Dear colleague,

The bending of a filament's current–voltage curve yields its Lorenz number and peak temperature. Take a Cu filament between electrodes at T₀ = 77 K, with these readings, made up for the exercise:

V₁ = 10 mV, I₁ = 0.189 mA
V₂ = 40 mV, I₂ = 0.487 mA
V₃ = 80 mV, I₃ = 0.601 mA

Each current has a relative standard error σ = 0.5 %, rounding included, and T₀ has a standard error of 0.5 K. These errors are independent; the voltages are taken as error-free.

I assume a uniform filament of length ℓ and cross-section A in steady state, with both ends at T₀, no side loss, constant thermal conductivity κ and Wiedemann–Franz resistivity ρ = LT/κ, where L is an unknown constant. What we infer belongs to this model, not to copper as a material.

With J = I/A and x measured from the midpoint, the heat balance κT″ + ρJ² = 0 becomes T″ + k²T = 0, where k = J√L/κ. Hence

T(x) = T₀ cos(kx)/cos θ, with θ = kℓ/2 < π/2.

Integrating ρJ along the filament gives V = Vs tan θ, with Vs = 2T₀√L. The zero-bias conductance is G₀ = κA/(LT₀ℓ), so θ = I/(G₀Vs). The current and peak temperature are therefore

I = G₀Vs arctan(V/Vs),
Tp = T₀/cos θ = √(T₀² + V²/(4L)).

To invert, divide out G₀:

I₃/I₁ = θ₃/θ₁, with θᵢ = arctan(Vᵢ/Vs).

The logarithmic slope s = d ln I/d ln V = sin(2θ)/(2θ) falls as θ rises. Since ∂ ln θ/∂ ln Vs = −s, the ratio grows with Vs at the logarithmic rate D = s₁ − s₃ > 0, running from 1 to V₃/V₁. Your ratio, 3.18, lies between these limits, so the solution is unique:

Vs = 23.3 mV,
G₀ = I₁/(Vsθ₁) = 20.0 mS,
L = Vs²/(4T₀²) = 2.30 × 10⁻⁸ V²/K²,
κA/ℓ = G₀LT₀ = 35.4 nW/K,
Tp = 275 K at V₃.

The current law contains κ, A and ℓ as the single combination κA/ℓ, so your readings cannot separate them. The unused reading checks the fit: I predict 0.487 mA at V₂, within one standard error of your value.

The voltage V runs along the horizontal axis of the log–log plot, which shows your three readings and the current law with Vs = 23.3 mV and G₀ = 20.0 mS, fixed by the first and third readings alone. Well below Vs the current follows the line G₀V; around Vs it bends away as the filament heats up, and it then flattens toward the model's limit πG₀Vs/2 = 0.734 mA.

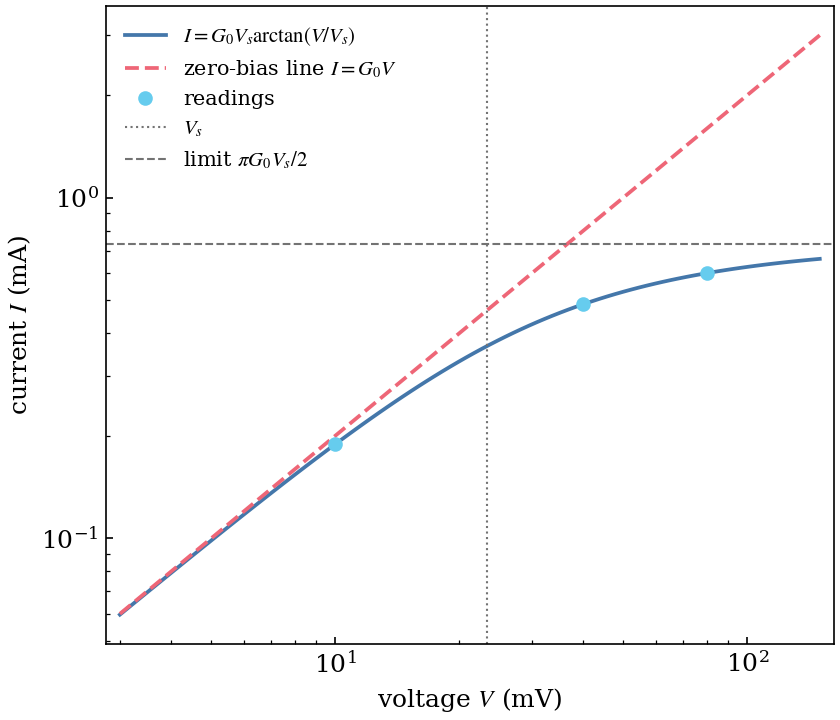

For the errors, write εᵢ = δIᵢ/Iᵢ, g = δG₀/G₀, v = δVs/Vs and t = δT₀/T₀. To first order the current law gives εᵢ = g + (1 − sᵢ)v, whence

v = (ε₃ − ε₁)/D,
g = [(1 − s₃)ε₁ − (1 − s₁)ε₃]/D,
δL/L = 2(v − t),
δ ln(κA/ℓ) = [(1 + s₁)ε₃ − (1 + s₃)ε₁]/D − t,
δTp/Tp = t − v sin²θ₃.

Here s₁ = 0.894 and s₃ = 0.209. Adding the independent contributions in quadrature gives standard errors of √2σ/D = 1.0 % for Vs, 0.58 % for G₀, 2.4 % for L, 1.8 % for κA/ℓ and 3 K for Tp.

A common gain error in your currents has ε₁ = ε₃ and drops out of L and Tp. An overlooked series resistance Rs does not: the filament receives Vᵢ − IᵢRs, and correcting L for this is equivalent, to first order, to setting εᵢ = Rs dI/dV = G₀Rs cos²θᵢ. Thus

δL/L = −2G₀Rs(cos²θ₁ − cos²θ₃)/D.

Correcting for an assumed Rs = 1 Ω lowers the inferred L by 4.5 %, more than its standard error, so subtract the voltage drop in your leads before inverting.

With best regards,
your colleague in theory